\textbf{Student.} I am told that the error of the dynamical cluster approximation (DCA) falls as $1/L^2$ with the linear cluster size, that the error of cellular dynamical mean-field theory (CDMFT) falls as $1/L$, and also that CDMFT converges exponentially. How can all three be true?

\textbf{Lecturer.} They refer to different quantities, and we shall derive each. Take the Hubbard model on the simple cubic lattice, with unit lattice constant, $\hbar=k_B=1$, temperature $T=1/\beta$ and $U\ge0$:
\begin{equation}
H=\sum_{ij\sigma}h_{ij}c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i O_i,\qquad
O_i=\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right).
\end{equation}
Here $h_{ij}=-t$ between nearest neighbours and zero otherwise, so the band is $\epsilon_k=-2t\sum_{a=1}^3\cos k_a$. We set the chemical potential to zero, which gives half filling, and consider the paramagnetic solution. The cluster is a cube of $N_c=L^3$ sites, with $L$ even and at least 4.

Both methods solve a cluster with the interaction $U$ on each site, coupled to a noninteracting bath. They extend the cluster self-energy $\Sigma_c$ to a lattice operator $\Sigma$ and adjust the bath until the cluster Green function equals
\begin{equation}\label{eq:sc}
G_c(z)=P\,(z-h-\Sigma)^{-1}P ,
\end{equation}
where $z$ is a complex frequency and $P$ projects on $N_c$ orbitals.

In CDMFT we tile the lattice with cubes, $P$ projects on the sites of one cube, and $\Sigma$ repeats $\Sigma_c$ in every cube, with no elements between cubes. In DCA we tile the Brillouin zone with cubic patches of side $2\pi/L$, centred on the momenta $K$ of a periodic cluster. Then $P$ projects on the functions of $k$ that are constant on each patch, and $\Sigma(k)=\Sigma_c(K)$ throughout the patch of $K$. The DCA cluster sites are the discrete Fourier transforms of these patch orbitals.

\textbf{Student.} Those are two different constructions. What is there to compare?

\textbf{Lecturer.} In both, $\Sigma$ commutes with $P$. With $Q=1-P$, the blocks of $h+\Sigma$ that join the cluster to the rest are therefore $PhQ$ and $QhP$. Block inversion of \eqref{eq:sc} gives
\begin{equation}\label{eq:gamma}
\begin{aligned}
G_c^{-1}&=z-PhP-\Sigma_c-\Gamma,\\
\Gamma(z)&=PhQ\,\bigl[z-Q(h+\Sigma)Q\bigr]^{-1}QhP .
\end{aligned}
\end{equation}
This $\Gamma$ is the hybridisation. Assume that the self-energy is causal, meaning $(\Sigma-\Sigma^\dagger)/2i\le0$ for $\operatorname{Im}z>0$, and bounded as $z\to i\infty$. The operator in square brackets then has an imaginary part of at least $\operatorname{Im}z$, so its inverse has norm at most $1/\operatorname{Im}z$. Each diagonal element of $\Gamma$ is thus bounded by that of $PhQhP$ divided by $\operatorname{Im}z$, and $z\Gamma\to PhQhP$ at large $z$. The hybridisation per site is measured by the weight
\begin{equation}\label{eq:W}
W=\frac{\operatorname{tr}(PhQhP)}{N_c}
=\frac{\operatorname{tr}(Ph^2P)-\operatorname{tr}\bigl[(PhP)^2\bigr]}{N_c},
\qquad
\frac{|\operatorname{tr}\Gamma|}{N_c}\le\frac{W}{\operatorname{Im}z}.
\end{equation}
It does not depend on $U$.

\textbf{Student.} Then it is pure geometry. What does it give for DCA?

\textbf{Lecturer.} There $PhP$ is diagonal, with the patch averages $\bar\epsilon_K$ as entries, and $PhQhP$ is diagonal, with the patch variances of $\epsilon_k$ as entries. The average of a cosine over one side of a patch is
\begin{equation}
\frac{L}{2\pi}\int_{K_a-\pi/L}^{K_a+\pi/L}\cos k\,dk=s\cos K_a,
\qquad s=\frac{\sin(\pi/L)}{\pi/L},
\end{equation}
so $\bar\epsilon_K=s\,\epsilon_K$. The patches fill the zone, hence the first term of \eqref{eq:W} is the zone average of $\epsilon_k^2$, which is $6t^2$. On the grid of cluster momenta $\cos K_a$ averages to zero and $\cos^2K_a$ to $1/2$, so the second term is $6t^2s^2$. Therefore
\begin{equation}\label{eq:Wdca}
W_{\rm DCA}=6t^2(1-s^2)=\frac{2\pi^2t^2}{L^2}+O(L^{-4}).
\end{equation}
The dispersion changes by at most order $t/L$ across a patch, and the variance squares that change.

\textbf{Student.} And in CDMFT? A boundary site keeps its full hopping to the outside, however large the cube is.

\textbf{Lecturer.} It does, but $QhP$ annihilates every site that has no neighbour outside the cube. By \eqref{eq:gamma}, $\Gamma_{ij}$ vanishes unless both $i$ and $j$ lie on the surface. The diagonal element of $PhQhP$ is $t^2$ times the number of bonds that leave the cube from that site. Each of the six faces cuts $L^2$ bonds, so
\begin{equation}\label{eq:Wc}
W_{\rm CDMFT}=\frac{6L^2t^2}{L^3}=\frac{6t^2}{L}.
\end{equation}
The DCA weight is small on every site. The CDMFT weight is of order $t^2$ on the surface and zero inside.

\textbf{Student.} But a hybridisation is not an error. At $U=0$ the self-energy vanishes, and \eqref{eq:sc} gives the local Green function of the lattice in both methods, although $W$ is not zero. You cannot read off the errors from $W$.

\textbf{Lecturer.} Agreed, so we compute an observable. Take the double occupancy measured on cluster site $i$,
\begin{equation}
D_i=\langle n_{i\uparrow}n_{i\downarrow}\rangle=\tfrac14+\langle O_i\rangle ,
\end{equation}
and assume that the solution has an expansion in powers of $U$. We shall find the term linear in $U$ for every $L$.

At $U=0$ the lattice Green function $G_{ij}(\tau)=-\langle c_i(\tau)c_j^\dagger\rangle$ of either spin is, for $0<\tau<\beta$, the matrix
\begin{equation}\label{eq:G}
G(\tau)=-\frac{e^{-\tau h}}{1+e^{-\beta h}} .
\end{equation}
It is real and symmetric. Changing the sign of all orbitals on one sublattice turns $h$ into $-h$, and hence $G(\tau)$ into $G(\beta-\tau)$. Thus $G_{ij}(\beta-\tau)=\pm G_{ij}(\tau)$, with the plus sign for sites on the same sublattice, and $\langle n_{i\sigma}\rangle=1/2$.

It follows that $\langle O_i\rangle_0=0$, where the subscript denotes $U=0$. First-order perturbation theory then gives
\begin{equation}
\langle O_i\rangle=-U\sum_j\int_0^\beta d\tau\,\langle O_j(\tau)O_i\rangle_0+O(U^2).
\end{equation}
The two spins are independent at $U=0$, and by Wick's theorem each supplies a factor $G_{ji}(\tau)G_{ij}(\beta-\tau)=\pm G_{ij}(\tau)^2$. The signs cancel in the product:
\begin{equation}\label{eq:D}
D_i=\frac14-U\sum_j\chi_{ij}+O(U^2),\qquad
\chi_{ij}=\int_0^\beta G_{ij}(\tau)^4\,d\tau\ge0 .
\end{equation}
On the uniform lattice we write $G(R,\tau)$ and $\chi(R)$, with $R$ the displacement between the sites.

\textbf{Student.} That is the lattice. In the cluster the bath is self-consistent, so it changes with $U$ too. Have you not lost a term?

\textbf{Lecturer.} The first-order self-energy is the Hartree term $U(\langle n_{i,-\sigma}\rangle-1/2)$, which vanishes. So $\Sigma_c=O(U^2)$, and by \eqref{eq:gamma} the bath is unchanged at first order. Equation \eqref{eq:D} therefore holds for the cluster, with $j$ running over its sites and $G$ replaced by $G_c$ at $U=0$, provided that $G_c$ has the same sublattice symmetry. We shall check that for each method. From now on $\delta D$ denotes the term linear in $U$ of the cluster value minus the lattice value.

\textbf{Student.} You will need the sums over $R$ to converge. Why should $G$ decay fast enough?

\textbf{Lecturer.} Let $z$ lie at a distance of at least $\eta$ from the spectrum of $h$, let $X$ be one Cartesian coordinate, and let $t_m$ be the largest hopping amplitude. For $\kappa>0$ form $h_\kappa=e^{\kappa X}he^{-\kappa X}$. The difference $h_\kappa-h$ has at most two entries in each row and column, each of size at most $t_m(e^\kappa-1)$. Its norm is therefore at most $2t_m(e^\kappa-1)$, which equals $\eta/2$ if we choose
\begin{equation}\label{eq:kappa}
\kappa=\ln\left(1+\frac{\eta}{4t_m}\right).
\end{equation}
The Neumann series then bounds the norm of $(z-h_\kappa)^{-1}$ by $2/\eta$. The elements of this operator are those of $(z-h)^{-1}$ multiplied by $e^{\kappa(X_i-X_j)}$. Choosing the axis and its direction along the largest component of $R$, we get
\begin{equation}
\bigl|(z-h)^{-1}_{ij}\bigr|\le\frac{2}{\eta}\,e^{-\kappa\|R\|},
\qquad \|R\|=\max_a|R_a| .
\end{equation}
Now write \eqref{eq:G} as a Cauchy integral that encircles the spectrum anticlockwise:
\begin{equation}
G(\tau)=-\oint\frac{dz}{2\pi i}\,\frac{e^{-\tau z}}{1+e^{-\beta z}}\,(z-h)^{-1}.
\end{equation}
The poles of the scalar factor are at odd multiples of $i\pi T$, so a contour with $\eta=\pi T/2$ avoids them. With constants $C_1$ and $C_2$ independent of $R$,
\begin{equation}\label{eq:decay}
|G_{ij}(\tau)|\le C_1e^{-\kappa\|R\|},\qquad \chi_{ij}\le C_2e^{-4\kappa\|R\|}.
\end{equation}
Every moment of $\chi(R)$ is therefore finite at $T>0$.

\textbf{Student.} Your $\kappa$ goes to zero with the temperature. Where does a gap come in?

\textbf{Lecturer.} Suppose that $h$ has no spectrum between $-\Delta$ and $\Delta$. For an example, strengthen every second bond along one axis to $t'>5t$, so that each site belongs to one strong bond. The strong bonds alone have eigenvalues $\pm t'$, and the remaining five bonds per site form an operator of norm at most $5t$. We may then take $\Delta=t'-5t$. The sublattice symmetry survives, and so does \eqref{eq:D}.

Now use two loops, one around each half of the spectrum, with $\eta=\Delta/2$ and $|\operatorname{Re}z|\ge\Delta/2$. On the right loop the scalar factor is bounded by $e^{-\tau\Delta/2}/(1-e^{-\beta\Delta/2})$, and on the left loop by the same expression with $\beta-\tau$ in place of $\tau$. The integral over $\tau$ stays bounded as $\beta\to\infty$. In the gapped case \eqref{eq:decay} therefore holds down to $T=0$, with $\kappa$ set by the gap through \eqref{eq:kappa}.

\textbf{Student.} Then go back to uniform hopping and show me the DCA error.

\textbf{Lecturer.} At $U=0$, $G_c(K,\tau)$ is the patch average of $G(k,\tau)=\sum_RG(R,\tau)e^{-ik\cdot R}$. The patch average of $e^{-ik\cdot R}$ is $e^{-iK\cdot R}F(R)$, where
\begin{equation}
F(R)=\prod_{a=1}^3\frac{\sin(\pi R_a/L)}{\pi R_a/L}
=1-\frac{\pi^2|R|^2}{6L^2}+O\!\left(\frac{|R|^4}{L^4}\right)
\end{equation}
and $|R|$ is the Euclidean length. Transforming back with the $N_c$ momenta $K$ identifies displacements that differ by $Lm$, with $m$ an integer vector:
\begin{equation}\label{eq:image}
G_c(R,\tau)=\sum_mG(R+Lm,\tau)\,F(R+Lm).
\end{equation}
Since $L$ is even, all these images lie on the same sublattice, which gives the required symmetry. Since $F(Lm)=0$ for $m\ne0$, the on-site function is that of the lattice.

Choose the cluster displacements in the range $-L/2<R_a\le L/2$. Every image with $m\ne0$ then has $\|R+Lm\|\ge L/2$, so by \eqref{eq:decay} the images together are exponentially small in $L$. The same bound lets us extend the sum over $R$ to the whole lattice. Up to such exponentially small terms, \eqref{eq:D} gives $\delta D_{\rm DCA}=U\sum_R\chi(R)[1-F(R)^4]$. Expanding $F^4$,
\begin{equation}\label{eq:dca}
\delta D_{\rm DCA}=\frac{2\pi^2U}{3L^2}\sum_R|R|^2\chi(R)+O(L^{-4}).
\end{equation}
The remainder is controlled by the fourth moment of $\chi$, which is finite.

\textbf{Student.} So DCA gets every nonlocal propagator slightly wrong. Does CDMFT do better on those?

\textbf{Lecturer.} At $U=0$ its $G_c$ is the lattice Green function restricted to the cube $\mathcal C$, so the values and the symmetry are those of the lattice. What it lacks is the interaction on the sites outside. Subtracting the lattice sum \eqref{eq:D} from the cluster sum leaves
\begin{equation}\label{eq:site}
\delta D_i=U\sum_{j\notin\mathcal C}\chi_{ij}.
\end{equation}
To average over $i$, count the ordered pairs of sites in the cube with displacement $R$. There are $\prod_a(L-|R_a|)_+$ of them, where $(x)_+=\max(x,0)$. Hence
\begin{equation}\label{eq:count}
\delta D_{\rm av}=U\sum_R\chi(R)\left[1-\prod_{a=1}^3\left(1-\frac{|R_a|}{L}\right)_{\!+}\right].
\end{equation}
The bracket differs from $S=\sum_a|R_a|/L$ by at most $S^2$, and the second moment of $\chi$ is finite, so
\begin{equation}\label{eq:av}
\delta D_{\rm av}=\frac{U}{L}\sum_R\bigl(|R_1|+|R_2|+|R_3|\bigr)\chi(R)+O(L^{-2}).
\end{equation}

\textbf{Student.} Could the leading coefficients cancel?

\textbf{Lecturer.} No term in \eqref{eq:dca} or \eqref{eq:av} is negative. The nearest-neighbour term is positive, because $G$ on a bond at $\tau\to0^+$ is proportional to the kinetic energy, which is nonzero. The two errors thus have the same powers as the weights \eqref{eq:Wdca} and \eqref{eq:Wc}. In terms of the number of sites, they fall as $N_c^{-2/3}$ and $N_c^{-1/3}$.

\textbf{Student.} Then you have just proved that CDMFT converges as $1/L$. Where is the exponential?

\textbf{Lecturer.} In \eqref{eq:site}, before the average. Let $r_i$ be the number of steps from site $i$ to the nearest site outside the cube. Every term in \eqref{eq:site} has $\|R\|\ge r_i$, and there are $(2n+1)^3-(2n-1)^3=24n^2+2$ displacements with $\|R\|=n$. By \eqref{eq:decay},
\begin{equation}\label{eq:local}
|\delta D_i|\le UC_2\sum_{n\ge r_i}(24n^2+2)\,e^{-4\kappa n}\le A\,e^{-r_i/\ell}
\end{equation}
for any $\ell>1/(4\kappa)$, with $A$ independent of $L$ and of $i$. The eight innermost sites have $r_i=L/2$, so at the centre
\begin{equation}\label{eq:centre}
|\delta D_{\rm cen}|\le A\,e^{-L/\xi},\qquad \xi=2\ell .
\end{equation}
Equations \eqref{eq:site} and \eqref{eq:decay} also hold for the gapped lattice, where $A$ and $\xi$ stay finite as $T\to0$.

The same bound accounts for the slow average. At most $6L^2$ sites share a given value of $r_i$, so the average of \eqref{eq:local} is at most
\begin{equation}\label{eq:shell}
\frac{6L^2}{L^3}\sum_{r=1}^\infty A\,e^{-r/\ell}=\frac{6A}{L\,(e^{1/\ell}-1)} .
\end{equation}
The error sits in a surface layer, and that layer holds a fraction of order $1/L$ of the sites.

\textbf{Student.} All of this is first order in $U$. What may I conclude for a Mott insulator?

\textbf{Lecturer.} The weights \eqref{eq:Wdca} and \eqref{eq:Wc} hold at any $U$. To carry over the errors we need further premises. For CDMFT, assume that the full error obeys the locality bound $Ae^{-r_i/\ell}$ that we proved for its linear term. Then \eqref{eq:centre} and \eqref{eq:shell} follow as before.

For DCA, equation \eqref{eq:gamma} describes an isolated periodic cluster whose dispersion $\epsilon_K$ is perturbed by $(s-1)\epsilon_K+\Gamma(K,z)$. Both terms are $O(L^{-2})$ at each Matsubara frequency, the second by the bound on the patch variance. Assume that the isolated periodic cluster converges exponentially to the lattice, and that the response of the observable to this perturbation is bounded uniformly in $L$. Then the DCA error is $O(L^{-2})$ at that $U$ too.

\textbf{Student.} I would still like numbers. Does an extrapolation in $N_c^{-2/3}$ help at modest sizes?

\textbf{Lecturer.} Take the uniform simple cubic model at high temperature, and represent each $\delta D$ by its leading term in $\beta t$. Define polynomials $p_n$ by
\begin{equation}
\frac{e^{xw}}{1+e^{w}}=\sum_{n=0}^\infty p_n(x)\,w^n,
\qquad p_0=\tfrac12,\qquad p_1=\tfrac12\left(x-\tfrac12\right).
\end{equation}
The series converges for $|w|<\pi$. Putting $w=-\beta h$ in \eqref{eq:G} gives, for $6\beta t<\pi$,
\begin{equation}
G(R,\tau)=-\sum_{n=0}^\infty p_n(\tau/\beta)\,(\beta t)^n\,M_n(R),
\end{equation}
where $M_n(R)$ counts the walks of $n$ steps from the origin to $R$. A site $n$ steps away along an axis has one shortest walk, so its leading term is
\begin{equation}
\chi=\beta\,(\beta t)^{4n}J_n,\qquad J_n=\int_0^1p_n(x)^4\,dx,\qquad J_1=\frac1{1280}.
\end{equation}
The on-site term cancels from every error. The six nearest neighbours contribute at order $(\beta t)^4$, and all other sites at order $(\beta t)^8$ or higher. We therefore measure errors in units of the nearest-neighbour contribution, $y=\delta D/[6U\beta(\beta t)^4J_1]$.

In DCA, \eqref{eq:image} multiplies the nearest-neighbour propagator by $s$ at leading order. In the CDMFT average, the bracket of \eqref{eq:count} equals $1/L$ for a nearest neighbour. An innermost site has three closest exterior sites, each $L/2$ steps away along an axis. The leading terms are thus
\begin{equation}
y_{\rm DCA}=1-s^4,\qquad y_{\rm av}=\frac1L,\qquad
y_{\rm cen}=\frac{J_{L/2}}{2J_1}\,(\beta t)^{2L-4}.
\end{equation}
With $\beta t=0.2$, which enters the last column, they give the following values.

\begin{center}
\begin{tabular}{rrccccc}
$L$ & $N_c$ & $W_{\rm DCA}/t^2$ & $W_{\rm CDMFT}/t^2$ & $y_{\rm DCA}$ & $y_{\rm av}$ & $\log_{10}y_{\rm cen}$\\
\hline
4 & 64 & 1.137 & 1.500 & 0.3430 & 0.2500 & $-5.2$\\
6 & 216 & 0.529 & 1.000 & 0.1685 & 0.1667 & $-10.0$\\
8 & 512 & 0.302 & 0.750 & 0.0982 & 0.1250 & $-14.7$\\
10 & 1000 & 0.195 & 0.600 & 0.0639 & 0.1000 & $-19.5$
\end{tabular}
\end{center}

\textbf{Student.} At $L=4$ and $L=6$ the DCA error is larger than the averaged CDMFT error, although its hybridisation is smaller.

\textbf{Lecturer.} Yes, the prefactors differ, and DCA is ahead at $L=8$ and $L=10$. Now extrapolate. Draw a straight line through the results for two sizes $L_a$ and $L_b$, plotted against $N_c^{-2/3}=L^{-2}$. The error left in its intercept is
\begin{equation}
y_\infty=\frac{L_b^2\,y(L_b)-L_a^2\,y(L_a)}{L_b^2-L_a^2}.
\end{equation}
Since $1-s^4=2\pi^2/(3L^2)-\pi^4/(5L^4)+O(L^{-6})$, the first term drops out of the DCA intercept, and the second leaves $\pi^4/(5L_a^2L_b^2)$. For $L_a=6$ and $L_b=8$ this estimate is 0.0085. The tabulated errors give $y_\infty=0.0078$, less than a tenth of the error 0.0982 of the larger cluster.

The plot below shows $y_{\rm DCA}$ and $y_{\rm av}$, at first order in $U$ and leading order in $\beta t$, against $N_c^{-2/3}$, with the tabulated sizes marked and a straight line drawn through $L=6$ and $L=8$ for each method. The curves cross near $L=6$. The DCA error becomes linear at large $L$, so its line passes close to the origin, whereas the CDMFT average falls to zero as a square root and its line misses the origin by much more.

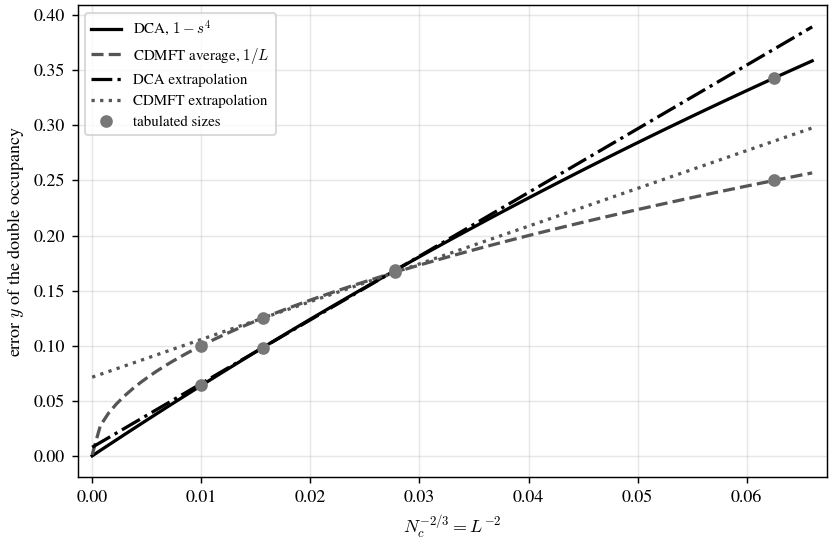

The same line applied to the CDMFT average leaves $1/(L_a+L_b)=0.0714$, because that error is linear in $N_c^{-1/3}$. Plotted against $N_c^{-1/3}$, its intercept has zero error at this order. The CDMFT centre at $L=8$, with no extrapolation, has $\log_{10}y_{\rm cen}=-14.7$.